# Mearns–Kohn zeros in a box: predicting how they move

Recovering a potential from the density change it causes means inverting the density response $\chi$. A **Mearns–Kohn zero** is a real frequency at which some non-constant potential causes no first-order density oscillation. There $\chi$ has a zero eigenvalue and cannot be inverted. We locate such a zero for electrons in a box, then change one condition at a time. Answer each question before reading on.

## Where can a zero lie?

Take non-interacting electrons in a non-degenerate ground state $|0\rangle$, with excitation energies $\hbar\Omega_n$. Add the potential energy $v_0\,g(x)\cos\omega t$, with $g$ real, smooth and dimensionless, and define the density mode $G=\int g(x)\,\hat n(x)\,dx$. To first order in $v_0$, and off resonance, the part of $\delta\langle G\rangle$ at the driving frequency is $v_0\chi_g(\omega)\cos\omega t$. The Kubo formula gives

$$\chi_g(\omega)=\iint g(x)\chi(x,x',\omega)g(x')\,dx\,dx'=\frac{2}{\hbar}\sum_n\frac{f_n}{\omega^2-\Omega_n^2},\qquad f_n=\Omega_n|\langle 0|G|n\rangle|^2. \tag{1}$$

States of equal energy are collected into one weight $f_n$.

> **Predict.** Can $\chi_g$ vanish below the first excitation?

There every denominator is negative, so $\chi_g<0$ unless all weights vanish. That would require $G|0\rangle\propto|0\rangle$, so that $\sum_k g(x_k)$, summed over the electron positions, is constant wherever the wave function is nonzero. The box states used below are nonzero almost everywhere, so $g$ would be constant. Below the first excitation, $\chi$ is therefore negative definite on non-constant potentials.

Between neighbouring poles, each term of (1) decreases with $\omega$. Thus $\chi_g$ falls from $+\infty$ to $-\infty$ and crosses zero once. For a mode with just two poles, labelled $\Omega_1<\Omega_2$, a common denominator gives

$$\chi_g=\frac{2}{\hbar}\,\frac{(f_1+f_2)(\omega^2-\omega_0^2)}{(\omega^2-\Omega_1^2)(\omega^2-\Omega_2^2)},\qquad \omega_0^2=\frac{f_1\Omega_2^2+f_2\Omega_1^2}{f_1+f_2}. \tag{2}$$

Each pole is weighted by the other's strength, so **on the $\omega^2$ axis the zero lies nearer the weaker pole**. The inverse has a pole there:

$$\lim_{\omega\to\omega_0}\frac{\omega^2-\omega_0^2}{\chi_g}=-\frac{\hbar}{2}\,\frac{f_1f_2(\Omega_2^2-\Omega_1^2)^2}{(f_1+f_2)^3}.$$

Since $\chi_g$ is a single projection of $\chi$, one more condition is needed. If $g$ is an eigenfunction of $\chi$, the zero of $\chi_g$ is a zero eigenvalue.

## The reference box

Model a semiconductor wire at zero temperature as a one-dimensional box with periodic boundary conditions. Its length is $L$ = 20 nm, and the assumed effective mass $m$ is 0.2 electron masses. The orbitals $e^{2\pi i jx/L}/\sqrt L$, with integer $j$, have energies $\hbar\omega_Lj^2$, where

$$\omega_L=\frac{2\pi^2\hbar}{mL^2}.$$

For this model $\hbar\omega_L$ = 18.8 meV. Fill all orbitals $|j|\le J$ with both spins, taking $J\ge1$, and drive with $g=\cos(4\pi x/L)$.

> **Predict.** How many poles does this mode have?

The potential changes $j$ by $\pm2$, with matrix element $1/2$. The Pauli principle leaves $J-1\to J+1$, $J\to J+2$ and their mirror images. There are two poles:

$$\Omega_1=4J\omega_L,\qquad \Omega_2=4(J+1)\omega_L.$$

Each collects two directions and two spins, so $f_n=4\cdot\tfrac14\,\Omega_n=\Omega_n$. Equation (2) becomes a geometric mean:

$$\omega_0=\sqrt{\Omega_1\Omega_2}=4\sqrt{J(J+1)}\,\omega_L. \tag{3}$$

Translation and reflection symmetry make $\chi$ an even function of $x-x'$. Hence $g$ is an eigenfunction, and

$$\delta n(x,t)=\frac{2v_0}{L}\,\chi_g(\omega)\,g(x)\cos\omega t.$$

At $\omega_0$ this vanishes at every point, which makes $\omega_0$ a Mearns–Kohn zero.

Our reference has six electrons, $J=1$. Its poles are at $4\omega_L$ and $8\omega_L$, and $\omega_0=4\sqrt2\,\omega_L$, or $\hbar\omega_0$ = 106 meV. This lies above the first excitation, $j=1\to2$, at $3\omega_L$.

> **Predict.** Switch on the drive at $t=0$, with frequency $\omega_0$. Does the density stay unchanged?

Starting from the ground state, each pole contributes $(2v_0/\hbar)f_n(\cos\omega t-\cos\Omega_nt)/(\omega^2-\Omega_n^2)$. At $\omega_0$ the driven terms cancel, but the free oscillations remain:

$$\delta\langle G\rangle=\frac{2v_0}{\hbar}\,\frac{f_1+f_2}{\Omega_2^2-\Omega_1^2}\,(\cos\Omega_2t-\cos\Omega_1t).$$

The density does change. The zero therefore does not contradict the Runge–Gross theorem, which concerns potentials analytic in time acting on a fixed initial state.

## Change 1: lengthen the box

> **Predict.** Stretch the box to 22 nm, keeping six electrons and $g=\cos(4\pi x/L)$. Which way does the zero move, and how far?

**Reasoning.** Both poles scale as $L^{-2}$ and the ratio of the weights is fixed. The zero falls, by the linear estimate $\delta\omega_0/\omega_0\approx-2\,\delta L/L$, which gives −20%.

**Calculation.** Equation (3) with the new $\omega_L$ gives 87.9 meV, a change of −17.4%. The drop is smaller than the linear estimate because $L^{-2}$ is convex.

## Change 2: fill another shell

> **Predict.** Return to the reference and add four electrons, so that $J=2$.

**Reasoning.** The poles move to $8\omega_L$ and $12\omega_L$. The new lower pole is the old upper pole, so the zero must rise. The midpoint of the poles goes from $6\omega_L$ to $10\omega_L$, suggesting +66.7%. A geometric mean approaches the midpoint as the ratio of the poles approaches one, so the rise should exceed this estimate.

**Calculation.** Equation (3) gives $\omega_0=4\sqrt6\,\omega_L$, a factor $\sqrt3$ above the reference. The zero is at 184 meV, a change of +73.2%.

## Change 3: weaken one pole

> **Predict.** From the reference, remove the two spin-down electrons at $j=\pm1$. Adding electrons raised the zero. Does removing these lower it?

**Reasoning.** The drive does not flip spins, and each spin still fills a closed shell, so (1) applies to each spin separately. The transitions $0\to\pm2$ keep both spins, while $\pm1\to\pm3$ lose one. The poles stay fixed and $f_2$ is halved. The zero moves toward the weakened upper pole, so it *rises*. Differentiating (2) gives

$$\frac{\partial\ln\omega_0}{\partial\ln f_2}=-\frac{f_1f_2(\Omega_2^2-\Omega_1^2)}{2\omega_0^2(f_1+f_2)^2},$$

which equals $-1/6$ for the reference. Halving $f_2$ should multiply $\omega_0$ by about $2^{1/6}$, a change of +12.2%.

**Calculation.** Now $f_1=f_2=4\omega_L$, so $\omega_0^2=(\Omega_1^2+\Omega_2^2)/2$ and $\omega_0=2\sqrt{10}\,\omega_L$. The zero is at 119 meV, a change of +11.8%. Both symmetries survive, so it remains a zero eigenvalue.

Compared with the reference, the response with $f_2$ halved lies higher everywhere between the poles, because the upper pole's negative term is weaker. The plot shows $\chi_g$ from (1) for both cases, with $f_1=4\omega_L$ and the poles at $4\omega_L$ and $8\omega_L$ held fixed. Each curve falls through zero once, and the crossing moves from 5.66 $\omega_L$ to 6.32 $\omega_L$, toward the weakened pole.

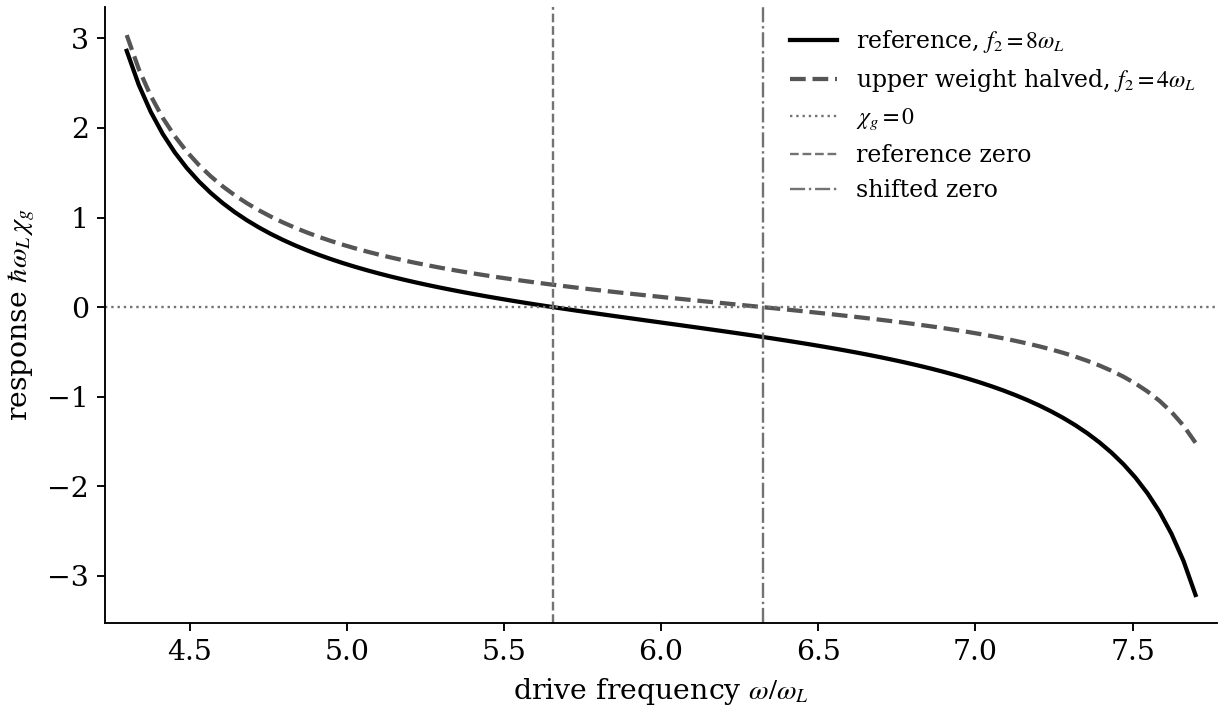

## Change 4: put in hard walls

> **Predict.** Keep the reference length, six electrons and the same $g$, but put infinite walls at $x=0$ and $x=L$. Where does $\chi_g$ first vanish? Does the whole density oscillation vanish with it?

**Reasoning.** The orbitals become $\sqrt{2/L}\,\sin(l\pi x/L)$, with energies $\hbar\omega_Ll^2/4$, and $l=1,2,3$ are filled. The drive excites $l\to l+4$ with matrix element $1/2$. This gives three poles, $\Omega_l=(2l+4)\omega_L$, with weights $f_l=\Omega_l/2$ for two spins.

The lowest pole, $6\omega_L$, already lies above the reference zero, so the zero rises. Applying (2) to the two lowest poles predicts $4\sqrt3\,\omega_L$, a change of +22.5%. The third pole adds a negative term to a falling function, so the crossing must come earlier than this estimate. The walls also break translation symmetry, so $g$ need not be an eigenfunction.

**Calculation.** Each transition contributes a density proportional to the product of its two orbitals. Writing these products as differences of cosines gives

$$\delta n=\frac{2v_0\cos\omega t}{\hbar L}\sum_{l=1}^{3}\frac{\Omega_l}{\omega^2-\Omega_l^2}\left[\cos\frac{4\pi x}{L}-\cos\frac{(2l+4)\pi x}{L}\right].$$

The projection on $g$ vanishes when $\sum_l\Omega_l/(\omega^2-\Omega_l^2)=0$. The lowest root is 6.76 $\omega_L$, or 127 meV, a change of +19.5%.

However, the component $\cos(10\pi x/L)$ comes from $l=3$ alone, and nothing can cancel it. At this root its amplitude is 0.368 $v_0/(\hbar\omega_LL)$. With hard walls, this potential drives a density oscillation at every frequency off resonance, so the zero of $\chi_g$ is not a zero eigenvalue belonging to $g$.

## The changes compared

| Change | Estimated shift (%) | Calculated shift (%) | Zero of $\chi_g$ (meV) | Driven $\delta n$ vanishes everywhere? |
|---|---|---|---|---|
| Reference | – | – | 106 | yes |
| Longer box | −20 | −17.4 | 87.9 | yes |
| Another shell | +66.7 | +73.2 | 184 | yes |
| Upper weight halved | +12.2 | +11.8 | 119 | yes |
| Hard walls | +22.5 | +19.5 | 127 | no |